**Conventions and premises.** $N\ge2$ equal tunnel junctions (resistance $R$, capacitance $C$) are in series under a fixed total voltage $V$. Electrons are at temperature $T$, tunnelling is sequential ($R\gg h/e^2$), and capacitance to ground is zero. With $e>0$, $G=dI/dV$ and $G_T=1/(NR)$, define

$$E_C=\frac{N-1}{N}\frac{e^2}{C},\qquad u=\frac{E_C}{kT},\qquad x=\frac{eV}{NkT}.$$

## (a) Dimensional analysis

In this model $R$ sets only the conductance scale. At fixed offset charges, $G/G_T$ depends on $x$, $u$ and $N$, so the full width at half depth is $V_{1/2}=(NkT/e)\,\Phi(u,N)$. The value of $\Phi$ at $u\to0$ requires the rates.

## (b) Small $u$

An event releasing energy $ykT$ has rate $kTf(y)/(e^2R)$, with $f(y)=y/(1-e^{-y})$. If junction $i$ has voltage $\xi_i kT/e$, forward and backward events release $(\pm\xi_i-u/2)kT$. Since $f(y)-f(-y)=y$,

$$\frac{eRI_i}{kT}=\xi_i-\frac u2\,[2f'(\xi_i)-1]+O(u^3).$$

The $\xi_i$ average to $x$ over the array, so linear fluctuations cancel. Each event changes the voltages by a vector of squared length $(e/C)^2(N-1)/N$, and deviations relax at rate $1/(RC)$. Balancing the two gives the variance $\tfrac u2x\coth\tfrac x2$ to first order in $u$. Averaging and differentiating,

$$\frac{G}{G_T}=1-u\,g(x)-\frac{u^2}{4}q(x)+O(u^3),$$

$$g=f''=\frac{x\sinh x-4\sinh^2(x/2)}{8\sinh^4(x/2)},\qquad q=\frac{d}{dx}\!\left[x\coth\frac x2\,g'(x)\right].$$

Since $g(0)=1/6$ and $q(0)=-1/15$, the fractional depth is

$$\frac{\Delta G}{G_T}=\frac u6-\frac{u^2}{60}+O(u^3).$$

Solving $g(x_h)=1/12$ gives $2x_h=$ 5.439. Linearising the half-depth condition about $x_h$,

$$V_{1/2}=2x_h\frac{NkT}{e}\,[1+\kappa u+O(u^2)],\qquad \kappa=-\frac{1/120+q(x_h)/4}{x_h\,g'(x_h)},$$

with $\kappa=$ 0.0654. As $u\to0$ the width contains neither $C$ nor $R$: this is the primary thermometer relation.

## (c) Small and large bias

- $|x|\ll1$: $g=1/6-x^2/60+O(x^4)$.
- $|x|\gg1$: $g=(|x|-2)e^{-|x|}+O(|x|e^{-2|x|})$.

Take the half-depth point $|x|=x_h$, or $|V|=V_{1/2}/2$, as the crossover.

## (d) Large $u$, for $N=2$

Take $V\to0$ and zero offset charge. Symmetric bias leaves the island occupations $P_n\propto e^{-un^2/2}$ unchanged to first order. Linearising the current with detailed balance gives

$$\frac{G}{G_T}=\sum_nP_n\frac{y_n}{e^{y_n}-1},\qquad y_n=u\left(n+\tfrac12\right).$$

For $u\gg1$ the terms $n=0$ and $n=-1$ dominate:

$$\frac{G}{G_T}\simeq u\,e^{-u/2}\left(1-e^{-u/2}\right).$$

Define the crossover by $G/G_T=1/2$; the sum gives $u_c=$ 3.96. Small $u$ means high $T$ or large $C$; large $u$ means the reverse.

The full sum leaves the small-$u$ expansion of (b) as $u$ grows and merges into the large-$u$ form; at $u_c$ the expansion lies above it and the large-$u$ form below. The curves show the zero-bias $G/G_T$ against $u$, with $N=2$ and zero offset charge held fixed.

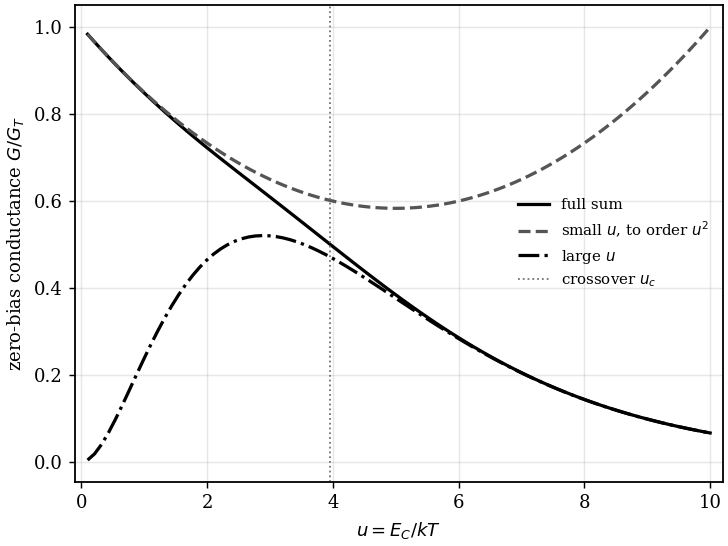

## (e) Scaling with $N$

At fixed $T$ and $C$, the leading width grows as $N$. The leading depth is $(1-1/N)\,e^2/(6CkT)$: at $N=2$ it is half its large-$N$ limit, which it approaches with relative correction $-1/N$.

## (f) Two junctions at 1 K

Assume $C=$ 10 fF per junction.

| Quantity | Value |
|---|---|
| $E_C/kT$ | 0.0930 |
| Leading $V_{1/2}$ | 0.9374 mV |
| $V_{1/2}$ with $\kappa u$ | 0.9431 mV |
| Leading depth | 1.55 % |
| Depth to order $u^2$ | 1.53 % |
| Crossover $T$ at this $C$ | 23.5 mK |
| Crossover $C$ at this $T$ | 0.235 fF |

Inverting the measured width without $\kappa u$ would overestimate $T$ by 0.61 % to first order in $u$.